# Choosing a symmetry average from an anisotropy plot

In a cubic crystal, a band sum for the dielectric tensor may keep only one state of a threefold-degenerate level at $\Gamma$. For independent electrons, a fully symmetric filled state and a level that transforms like a vector, a kept state with real direction $u$ contributes $T=t\,uu^{\mathsf T}$, where $t$ is the full level's contribution along each axis. Averaging $T$ over rotations can restore isotropy. The plot compares three sets of rotations, each including the identity, along a path with $u_y=u_z$.

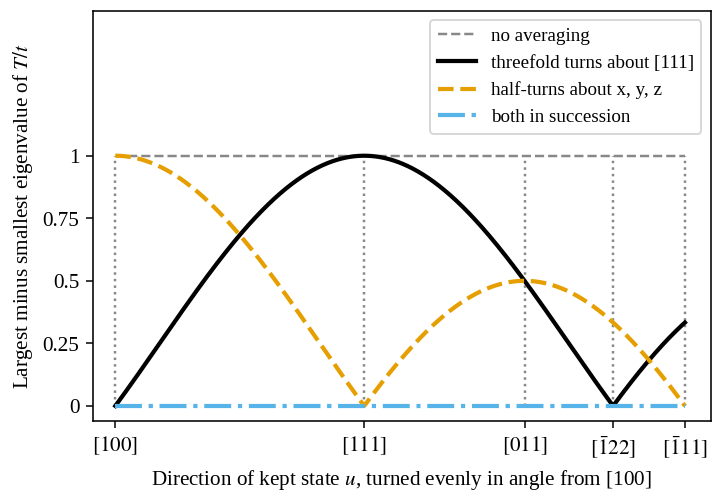

**1. Find the zeros, and ask what the rotations do there.** The black curve reaches zero at $[100]$ and again at $[\bar122]$, which is no symmetry axis. The threefold turns carry $(-1,2,2)/3$ into $(2,-1,2)/3$ and $(2,2,-1)/3$. These three vectors are orthonormal, so their average is isotropic, just as for $x,y,z$. The two zeros lie equally far from $[111]$ because the black spread depends only on the angle $\theta$ to that axis:

$$\tfrac12\,|3\cos^2\theta-1|.$$

**2. Find where a curve touches the grey line.** There the average achieves nothing, because its rotations leave $uu^{\mathsf T}$ unchanged. Each partial average has such a point, and it falls on a zero of the other.

**3. Read a corner as a change of order.** At $[\bar122]$ the eigenvalue along $[111]$ passes from largest to smallest. Take the black height $h$ at the right edge. Since the trace of $T/t$ stays 1, the eigenvalue along $[111]$ is now $(1-2h)/3$. Your reading should give about 0.11, the squared cosine between $[\bar111]$ and $[111]$.

**4. Treat crossings as equal spreads, not equal tensors.** At $[011]$ the half-turns give eigenvalues $0,\tfrac12,\tfrac12$, and the threefold turns $\tfrac16,\tfrac16,\tfrac23$. One tensor has a weak axis, the other a strong one.

**5. Choose by the lower curve.**

- **Threefold turns** (three rotations) win from $[100]$ to the first crossing, and again from $[011]$ to the last one.
- **Half-turns** (four rotations) win in the remaining stretches, around $[111]$ and towards $[\bar111]$.
- **Both in succession** (twelve rotations) suit an unknown $u$, the usual case when a diagonalizer picks the state. The half-turns remove the off-diagonal elements, then the threefold turns equalize the diagonal.

The height of the first crossing shows what the third option is worth: even the better partial average leaves more than half of the original anisotropy there.

The blue line certifies isotropy, not completeness. With the trace fixed, each axis receives $t/3$, whereas the whole level would give $t$.